Mass and permittivity from an unbound four-body trial state, and the Hylleraas–Ore proof of binding

1. Model and data

Two particles of charge +e (labels 1, 2) and two of charge −e (labels 3, 4), all of mass m and spin 1/2, move nonrelativistically in three dimensions in a medium of constant relative permittivity ε. With κ = e²/(4πε₀ε), the Hamiltonian is

H = −(ħ²/2m) Σᵢ∇ᵢ² + κ(1/r₁₂ + 1/r₃₄ − 1/r₁₃ − 1/r₁₄ − 1/r₂₃ − 1/r₂₄).  (1)

The total momentum is zero, and energies are counted from four particles at rest far apart. The natural units are a = ħ²/(mκ) and E* = mκ²/ħ². For m = mₑ and ε = 1, H describes the positronium molecule Ps₂, and E* is the hartree. It also describes two electrons and two holes (a biexciton) in a model semiconductor, assumed to have isotropic parabolic bands with equal effective masses.

With all distances measured in units of a trial length ℓ, the Hylleraas–Ore function is

ψ = exp[−(r₁₃ + r₁₄ + r₂₃ + r₂₄)/2] cosh[β(r₁₃ − r₁₄ − r₂₃ + r₂₄)/2],  0 ≤ β < 1.  (2)

It is symmetric under 1↔2 and under 3↔4, so it obeys the Pauli principle when each pair of like particles is a spin singlet. It is also symmetric under the joint exchange 1↔3, 2↔4.

The following values of the mean energy stand for a calculation on the model semiconductor with β = 0. They were made for this exercise and rounded to a step h = 0.1 meV.

ℓ₁ = 2 nm:  E₁ = −3.5 meV
ℓ₂ = 3 nm:  E₂ = −23.9 meV
ℓ₃ = 5 nm:  E₃ = −24.7 meV
ℓ₄ = 8 nm:  E₄ = −19.1 meV

The rounding errors are assumed independent and uniform over one step, which gives each the standard deviation σ = h/√12 = 0.029 meV. The problem is to infer m and ε with their errors, and to decide whether the four particles are bound.

2. Statements

(A) Energy. With x = β², the mean energy in the state (2) is

E(ℓ, x) = (T/N) ħ²/(mℓ²) − (V/N) κ/ℓ,  (3)

where the norm N, the kinetic integral T and the net attraction V are

N = [I(x) + I(0)]/2,
T = P(x) + P(0) + x[I(x) − P(x) − I(0) + P(0)],
V = 2[P(x) + P(0)] − J(x) − J(0),  (4)

with

I(x) = (33 − 22x + 5x²)/[8(1 − x)³],
P(x) = (21 − 18x + 5x²)/[8(1 − x)³],
J(x) = [1 − 5x/8 + 7/(8x) − 1/(4x²)]/(1 − x)² − (1 − x)² ln(1 − x)/(4x³),  (5)

and J(0) = 25/12. For V > 0 the minimum over ℓ lies at ℓ = 2Ta/V and equals

E = −c(x)E*,  c = V²/(4TN).  (6)

(B) Threshold. The continuum of H begins at −E*/2, the energy of two separate neutral pairs.

(C) Binding. For β = 0, c = 0.4630 is less than 1/2, so this trial state lies above the threshold for every ℓ, m and ε. For x = 1/2, c exceeds 1/2, so H has a bound state.

(D) Inversion. At β = 0 the energy is

E(ℓ) = A/ℓ² − B/ℓ,  A = (14/11)ħ²/m,  B = (152/99)κ.  (7)

Define the sums over the data Mₙ = Σᵢ 1/ℓᵢⁿ and Yₙ = Σᵢ Eᵢ/ℓᵢⁿ, and let D = M₂M₄ − M₃². The least-squares estimates are

A = (M₂Y₂ − M₃Y₁)/D,  B = (M₃Y₂ − M₄Y₁)/D,  (8)

and they give

m = (14/11)ħ²/A,  ε = (152/99)e²/(4πε₀B),  E* = B²/[4c(0)A].  (9)

(E) Errors. To first order in the data errors, the standard deviations of the inferred quantities are

σ(m)/m = (σ/A)√(M₂/D),  σ(ε)/ε = (σ/B)√(M₄/D),
σ(E*)/E* = σ√[(M₂/A² − 4M₃/(AB) + 4M₄/B²)/D].  (10)

3. Proof of (A)

Set ℓ = 1 and R = r₁₂. For a negative particle at distances r₁ and r₂ from the positive ones, use the spheroidal coordinates ξ = (r₁ + r₂)/R ≥ 1 and η = (r₁ − r₂)/R, with −1 ≤ η ≤ 1. After integration over the azimuth, the volume element is (πR³/4)(ξ² − η²) dξ dη. With y = βR(η₃ − η₄)/2,

ψ² = exp[−R(ξ₃ + ξ₄)] (1 + cosh 2y)/2.

Writing cosh 2y as two exponentials turns each term into a product of a factor for particle 3 and a factor for particle 4. Each factor has the form w = exp(−Rξ − bRη), with b = 0 or ±β. Two one-particle integrals are needed. For b = β, elementary integration over ξ and η gives

s = (1/π)∫ w d³r = exp(−R)[sinh(βR)/β + cosh(βR)/β² − (1 − β²) sinh(βR)/(β³R)],

p = (1/π)∫ w (ξ² − 1)/(ξ² − η²) d³r = exp(−R)(1 + R) sinh(βR)/(βR).

Both are even in β. At β = 0 they become s₀ = exp(−R)(1 + R + R²/3) and p₀ = exp(−R)(1 + R). Define, with R running from 0 to ∞,

I = ∫R²s² dR,  P = ∫R²sp dR,  J = ∫Rs² dR.

The integration over the relative position of particles 1 and 2 has the measure 4πR² dR. Every matrix element therefore carries a factor 4π³, which cancels in the mean energy and is dropped.

Norm. The two terms of ψ² give N = [I(x) + I(0)]/2 directly.

Potential energy. Since 1/r₁ + 1/r₂ = 4ξ/[R(ξ² − η²)], the integral of w(1/r₁ + 1/r₂) equals 2πp. Each negative particle thus contributes P(x) + P(0) to the attraction. The repulsion 1/r₁₂ = 1/R contributes [J(x) + J(0)]/2, and by symmetry 1/r₃₄ contributes the same. Attraction minus repulsion is the V of (4).

Kinetic energy. The symmetries of ψ make the four kinetic terms equal, so T is twice the integral of |∇₃ψ|². The gradients of Rξ and Rη are the sum and the difference of two unit vectors. They are therefore orthogonal, and by the law of cosines their squares are 4(ξ² − 1)/(ξ² − η²) and 4(1 − η²)/(ξ² − η²). Hence

|∇₃ψ|² = exp[−R(ξ₃ + ξ₄)] [(ξ₃² − 1) cosh²y + β²(1 − η₃²) sinh²y]/(ξ₃² − η₃²).

The weight (1 − η²)/(ξ² − η²) produces the one-particle integral s − p. Inserting cosh²y = (cosh 2y + 1)/2 and sinh²y = (cosh 2y − 1)/2 gives the T of (4).

Radial integrals. The integrands of I and P are polynomials in R multiplied by exp(−2R) and exp[−2(1 ± β)R]. The formula ∫Rⁿexp(−kR) dR = n!/kⁿ⁺¹ gives the first two lines of (5). The integrand of J has the same form except for one term, which is (1 − x)²/x³ times the integrand of

∫ exp(−2R) sinh²(βR) dR/R = −(1/4) ln(1 − β²).

This identity holds because both sides vanish at β = 0 and both have the derivative β/[2(1 − β²)]. It supplies the logarithm in (5). Using s₀ directly gives J(0) = 25/12.

Scaling. Restoring ℓ multiplies the kinetic energy by 1/ℓ² and the potential energy by 1/ℓ, which is (3). This is a quadratic in 1/ℓ, and its minimum is (6).

4. Proof of (B)

Use the units a and E*. By the Hunziker–van Winter–Zhislin theorem, the continuum begins at the lowest energy of two separated clusters. A neutral pair has reduced mass 1/2 and ground energy −1/4, so two such pairs give −1/2. Two like-charged pairs have no negative energy.

There remains a cluster of three, which by charge symmetry may be taken as (1, 3, 4). With W = 1/r₃₄ − 1/r₁₃ − 1/r₁₄ and 0 < λ < 1, split its Hamiltonian as

H₃ = [−(∇₃² + ∇₄²)/2 + λW] + [−∇₁²/2 + (1 − λ)W].

By scaling, the first bracket is λ² times the Hamiltonian of two electrons bound to a fixed unit charge. Without repulsion, that Hamiltonian has the ground state χ = 1s² at −1, and the rest of its spectrum lies at or above −1/2 − 1/8 = −5/8. For any state f, the Cauchy–Schwarz inequality gives

|⟨χ|f⟩|² ≤ ⟨χ|r₃₄|χ⟩ ⟨f|1/r₃₄|f⟩.

Each 1s orbital has ⟨r²⟩ = 3, so ⟨χ|r₃₄²|χ⟩ = 6 and ⟨χ|r₃₄|χ⟩ ≤ √6. The repulsion is therefore at least the operator |χ⟩⟨χ|/√6, which lifts χ to −1 + 1/√6 > −5/8. The first bracket is thus at least −5λ²/8.

Without its repulsion, the second bracket is a sum of two hydrogen-like operators −∇₁²/4 − (1 − λ)/r, each at least −(1 − λ)². Choosing λ = 16/21 gives

H₃ ≥ −5λ²/8 − 2(1 − λ)² = −10/21 > −1/2.

The lowest threshold is therefore that of two neutral pairs.

5. Proof of (C)

At x = 0, equations (4) and (5) give N = 33/8, T = 21/4 and V = 19/3. Then T/N = 14/11, V/N = 152/99 and c(0) = 0.4630 < 1/2. A variational energy is an upper bound on the ground energy, so this value leaves the existence of a bound state open.

Expanding (5) gives the slopes N′(0) = 77/16, T′(0) = 45/8 and V′(0) = 395/48. At x = 0, therefore,

d(ln c)/dx = 2(V′/V) − T′/T − N′/N = 0.361.

This is positive, so β = 0 is a local maximum of the scaled energy as a function of β.

At x = 1/2,

N = 219/16,  T = 161/8,  V = 287/12 − (ln 2)/2.

Since ln 2 < 5/6, V exceeds 47/2, and (47/2)² exceeds 2TN. Hence c(1/2) > 1/2. By the variational principle, H has an eigenvalue below its continuum.

Numerical maximisation of c on 1/5 ≤ x ≤ 4/5 gives x = 0.48 and c = 0.5042. For Ps₂ the ground energy is thus at most −0.5042 hartree, and the binding energy against two positronium atoms is at least 0.115 eV.

The maximisation of c is shown in the figure, which compares the energy −c(x) of (6), in units of E* and with ℓ optimised at each x, with the threshold −1/2. The curve starts above the threshold, at −c(0) = −0.4630, crosses it near x = 0.32 and reaches its minimum −0.5042 at x = 0.48. In these units it does not depend on m or ε, and any point below the threshold proves binding.

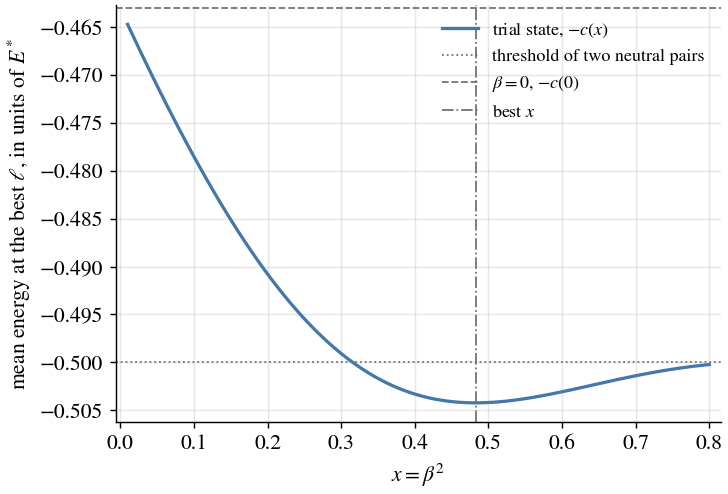

6. Proof of (D) and inferred parameters

Equation (7) is (3) with the ratios found at x = 0. Setting to zero the derivatives of Σᵢ(Eᵢ − A/ℓᵢ² + B/ℓᵢ)² with respect to A and B gives

M₄A − M₃B = Y₂,  M₃A − M₂B = Y₁.

By the Cauchy–Schwarz inequality, D > 0 whenever at least two of the lengths differ, and the solution is then (8). Solving (7) for m and κ gives the first two relations in (9). The third follows by equating the minimum of (7), which is −(B²/A)/4, to −c(0)E*.

The data yield A = 388.4 meV nm² and B = 201.21 meV nm. The fitted energies at the four lengths are -3.50, -23.91, -24.70 and -19.08 meV, each within half a rounding step of its datum. With the errors from (10), the parameters are

m/mₑ = 0.24967 ± 0.00025,
ε = 10.988 ± 0.009,
E* = 56.27 ± 0.04 meV.

The corresponding length unit is a = 2.33 nm.

7. Proof of (E) and propagation to the binding energy

Equation (8) is linear in the data, so errors δEᵢ produce

δA = Σᵢ (M₂/ℓᵢ² − M₃/ℓᵢ) δEᵢ/D,
δB = Σᵢ (M₃/ℓᵢ² − M₄/ℓᵢ) δEᵢ/D.  (11)

For independent errors, the mean of δEᵢδEⱼ is σ² when i = j and zero otherwise. Forming the squares and the product of (11) and averaging gives

var A = σ²M₂/D,  var B = σ²M₄/D,  cov(A, B) = σ²M₃/D.

To first order, (9) gives

δm/m = −δA/A,  δε/ε = −δB/B,  δE*/E* = 2δB/B − δA/A.  (12)

Squaring and averaging these relations proves (10).

The relative errors are 0.098 % for m, 0.081 % for ε and 0.073 % for E*. The errors of A and B have the correlation coefficient M₃/√(M₂M₄) = 0.962, and they enter E* with opposite signs. For this reason the relative error of E* is the smallest of the three. Omitting the covariance would give 0.19 % instead.

Two systematic errors follow from the same formulas. If every length is misread by a common factor γ, then A changes by the factor γ² and B by the factor γ. The inferred m and ε change by 1/γ² and 1/γ, while E* is unchanged. If every energy is shifted by a common offset δ, then (11) gives

δA = (M₂² − M₁M₃)δ/D,  δB = (M₂M₃ − M₁M₄)δ/D.

For δ = h, equation (12) gives changes of 0.28 % in m, 0.36 % in ε and −0.44 % in E*.

The threshold and the scaled variational energies are fixed multiples of E*, so they and their differences all have the relative error of E*. For the model semiconductor:

Best β = 0 energy, at ℓ = 2(A/B) = 3.86 nm:  −c(0)E* = -26.06 ± 0.02 meV.
Threshold:  −E*/2 = -28.14 ± 0.02 meV.
Energy at x = 0.48 and ℓ = 3.95 nm:  −cE* = -28.37 ± 0.02 meV.

The best β = 0 state lies above the threshold by

[1/2 − c(0)]E* = 2.0797 ± 0.0015 meV,

while the biexciton of the same model is bound by at least

(c − 1/2)E* = 0.23818 ± 0.00017 meV.

Errors in the data change the sizes of these two differences through E*. Their signs are fixed by c(0) < 1/2 < c and hold for all positive m and ε.